# How the attraction across a Casimir gap responds to temperature and spacing

Two parallel plates face each other across a vacuum gap of $a$ = 1000 nm (one micrometre) at $T$ = 300 K. They model the fixed and the movable electrode of a micromechanical device, with these premises:

- Each plate is an ideal mirror. It reflects both polarisations fully at every frequency, zero frequency included.
- The plates are uncharged, at equal potential, and wide enough to be treated as infinite.
- The plates, the gap and the space behind the plates are in equilibrium at the same $T$.

The free energy per area, $F/A$, is counted from zero at infinite separation. The pressure is $P=-\partial(F/A)/\partial a$, so a negative $P$ pulls the plates together. "Attraction" below means $|P|$, and $k$ is Boltzmann's constant.

## The question

Starting from 1000 nm and 300 K, one condition is changed at a time:

1. The device is cooled to 77 K.
2. It is heated to 400 K.
3. The gap is closed to 900 nm.
4. The gap is opened to 10000 nm.
5. With the gap left at 10000 nm, the device is heated from 300 K to 400 K.

Does the attraction grow or shrink in each case, and by how much?

## One sum, two limits

For ideal mirrors the Lifshitz formula reads

$$\frac{F}{A}=\frac{kT}{\pi}\sum_{m=0}^{\infty}{}^{'}\int_{\xi_m/c}^{\infty}\kappa\,\ln\!\left(1-e^{-2\kappa a}\right)d\kappa,\qquad \xi_m=\frac{2\pi m kT}{\hbar}.$$

The prime gives the term $m=0$ half weight. With $x=2\kappa a$ and the scaled temperature

$$\tau=\frac{2akT}{\hbar c},$$

the sum becomes

$$\frac{F}{A}=\frac{kT}{4\pi a^2}\sum_{m=0}^{\infty}{}^{'}g(2\pi m\tau),\qquad g(y)=\int_y^\infty x\ln(1-e^{-x})\,dx .$$

**High temperature, $\tau\gg1$.** Expanding the logarithm gives $g(0)=-\sum_n n^{-3}=-\zeta(3)$. Every term with $m\ge1$ carries a factor $e^{-2\pi m\tau}$ and is dropped. Half of $g(0)$ remains:

$$\frac{F}{A}=-\frac{\zeta(3)\,kT}{8\pi a^2},\qquad P=-\frac{\zeta(3)\,kT}{4\pi a^3}.$$

**Low temperature, $\tau\ll1$.** Now many terms contribute, and Poisson's summation formula rearranges them:

$$\sum_{m=0}^{\infty}{}^{'}g(2\pi m\tau)=\frac{1}{2\pi\tau}\left[G(0)+2\sum_{l=1}^{\infty}G(l/\tau)\right],\qquad G(q)=\int_0^\infty g(y)\cos(qy)\,dy .$$

The first piece is $G(0)=\int_0^\infty x^2\ln(1-e^{-x})\,dx=-\pi^4/45$. For $q>0$, integration by parts and the standard integral $\int_0^\infty \sin(qy)/(e^y-1)\,dy=\tfrac{\pi}{2}\coth\pi q-\tfrac{1}{2q}$ give

$$G(q)=\frac{1}{q^4}-\frac{\pi\coth\pi q}{2q^3}-\frac{\pi^2}{2q^2\sinh^2\pi q}.$$

At $q=l/\tau$ with small $\tau$, $\coth\pi q$ is replaced by 1 and the last term is dropped. Both steps discard terms with a factor $e^{-2\pi/\tau}$ or smaller. Summing over $l$ with $\zeta(4)=\pi^4/90$ yields

$$\frac{F}{A}=-\frac{\pi^2\hbar c}{720a^3}-\frac{\zeta(3)(kT)^3}{2\pi\hbar^2c^2}+\frac{\pi^2(kT)^4a}{45\hbar^3c^3}.$$

Differentiating with respect to $a$ removes the $T^3$ term:

$$P=-\frac{\pi^2\hbar c}{240a^4}-\frac{\pi^2(kT)^4}{45\hbar^3c^3}=-\frac{\pi^2\hbar c}{240a^4}\left(1+\frac{\tau^4}{3}\right).$$

The condition $\tau\ll1$ is the same as $kT\ll\hbar c/2a$, and $\tau\gg1$ is the same as $kT\gg\hbar c/2a$.

## What the thermal terms mean

The $T^4$ pressure equals the black-body radiation pressure on the outer faces. Inside the gap, a mode whose frequency depends on $a$ has at least one half-wave between the plates. Its photon energy is therefore at least $\pi\hbar c/a=(2\pi/\tau)kT$. For small $\tau$ such modes are thermally empty up to a factor $e^{-2\pi/\tau}$, so they do not balance the push from outside.

The $T^3$ term comes from gap modes without a half-wave across the gap. Their frequency is $\omega=ck_\parallel$, where $k_\parallel$ is the wavenumber along the plates. These modes can be thermally occupied, but their frequencies do not depend on $a$. They lower the free energy and exert no force on the plates.

## Prediction by reasoning

First find the regime. At the starting point $kT$ = 25.9 meV and $\hbar c/2a$ = 98.7 meV, so $\tau$ = 0.262. The discarded factor is $e^{-2\pi/\tau}$ = 3.9 × 10⁻¹¹, and the low-temperature law applies.

**1. Cooling.** The thermal pressure pulls in the same direction as the zero-temperature pressure. Cooling removes part of it, so the attraction shrinks. Even cooling to absolute zero could remove no more than the thermal part, which is $\tau^4/3$ = 0.157 % of the zero-temperature part. The effect is small.

**2. Heating.** The attraction grows. The thermal part scales as $T^4$ and is multiplied by 3.16, but it starts from a small share. The total rises by a fraction of a percent.

**3. Closing the gap.** The zero-temperature part scales as $a^{-4}$ and is multiplied by 1.52. The thermal part does not depend on $a$. The attraction therefore grows by slightly less than this factor.

**4. Opening the gap.** Ten times the gap gives ten times $\tau$, now 2.62. The terms discarded in the high-temperature law carry $e^{-2\pi\tau}$ = 7.1 × 10⁻⁸, so that law takes over. The attraction shrinks, but by less than the factor $10^4$ that $a^{-4}$ alone would give. The ratio of the high-temperature pressure to the zero-temperature pressure at the same gap is

$$\frac{P_{\text{high}}}{P_{T=0}}=\frac{30\,\zeta(3)}{\pi^3}\,\tau ,$$

which is 3.05 here.

**5. Heating at the wide gap.** The pressure is now proportional to $T$. The attraction grows by the factor $T_{\text{new}}/T_{\text{old}}$ = 1.33, a far larger relative effect than the same heating has in case 2.

## Prediction by calculation

The first four rows use the low-temperature pressure and the last two the high-temperature pressure. The last column translates the pressure into circuit terms. A voltage $V$ between the ideal plates produces an attraction $\varepsilon_0V^2/2a^2$, so the voltage that would match the Casimir attraction is

$$V_{\text{eq}}=a\sqrt{\frac{2|P|}{\varepsilon_0}} .$$

| Case | Gap (nm) | $T$ (K) | $P$ (Pa) | $P/P_{\text{start}}$ | $V_{\text{eq}}$ (V) |
|---|---|---|---|---|---|
| Start | 1000 | 300 | −0.0013022 | 1 | 0.0172 |
| 1 | 1000 | 77 | −0.0013001 | 0.99844 | 0.0171 |
| 2 | 1000 | 400 | −0.0013066 | 1.0034 | 0.0172 |
| 3 | 900 | 300 | −0.0019836 | 1.5233 | 0.0191 |
| 4 | 10000 | 300 | −3.9620 × 10⁻⁷ | 3.0427 × 10⁻⁴ | 0.00299 |
| 5 | 10000 | 400 | −5.2827 × 10⁻⁷ | 4.0569 × 10⁻⁴ | 0.00345 |

The signs agree with the reasoning. Cooling changes the attraction by −0.156 %, heating by 0.339 %, and closing the gap by 52.3 %. Opening the gap divides the attraction by 3290. Case 5 must be compared with case 4, its own starting point: the ratio is 1.33.

The limits can be checked against the full sum. Differentiating the Lifshitz formula gives

$$P=-\frac{kT}{4\pi a^3}\left[\zeta(3)+\sum_{m=1}^{\infty}J(2\pi m\tau)\right],\qquad J(y)=\int_y^\infty\frac{x^2\,dx}{e^x-1}.$$

For case 2 this sum agrees with the low-temperature law to better than one part in $10^5$. For case 4 the attraction from the sum exceeds the high-temperature law by a relative amount of 1.8 × 10⁻⁵.

The check of both limits against the full sum is plotted over the gap at a fixed $T$ = 300 K, with each pressure divided by the zero-temperature pressure at the same gap. The full sum follows the low-temperature law at narrow gaps and approaches the high-temperature law at wide ones. Around $\tau=1$, at a gap of 3820 nm, it runs between the two laws.

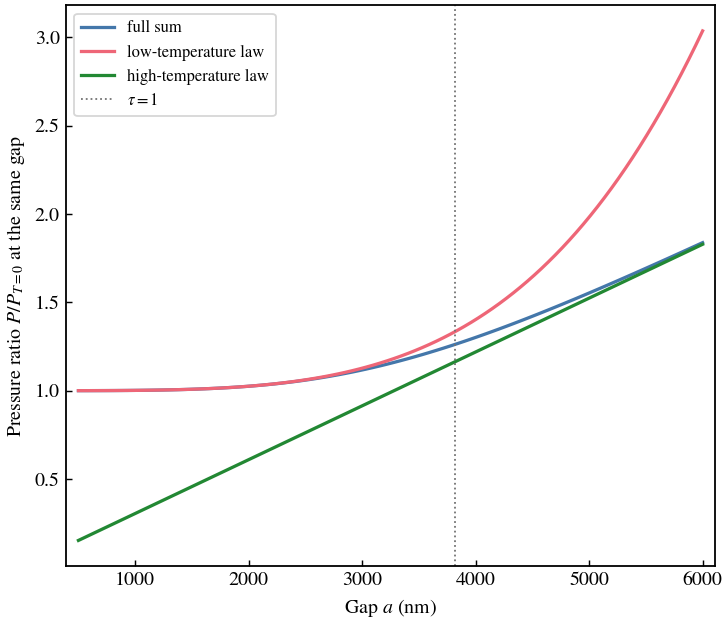

## A trap: free energy and force respond differently

Heating from 300 K to 400 K at the 1000 nm gap changes $F/A$ from −4.449 × 10⁻¹⁰ J/m² to −4.592 × 10⁻¹⁰ J/m². Its magnitude grows by 3.20 %, whereas the attraction grows by 0.339 %. The growth of $|F/A|$ comes from the $T^3$ term, which appears in the free energy and vanishes from its derivative with respect to $a$. In the low-temperature regime, a temperature-induced change of $F/A$ therefore cannot be converted into a force change by simple proportion.

## Small changes: the sensitivity rule

For small relative changes, logarithmic derivatives give the response directly:

| Regime | $\partial\ln\lvert P\rvert/\partial\ln T$ | $\partial\ln\lvert P\rvert/\partial\ln a$ |
|---|---|---|
| Low temperature | $4\tau^4/(3+\tau^4)$ | $-12/(3+\tau^4)$ |
| High temperature | $1$ | $-3$ |

In each row the gap exponent minus the temperature exponent is $-4$. At the starting point the two exponents are 0.00627 for temperature and −3.994 for the gap.

This contrast matters when a device warms and its gap drifts at the same time. Suppose the temperature rises from 300 K to 400 K while the gap opens by 1 nm. The low-temperature law then gives $P$ = −0.0013014 Pa, an attraction below the starting value. A gap drift of 1 nm has more than cancelled the direct thermal increase.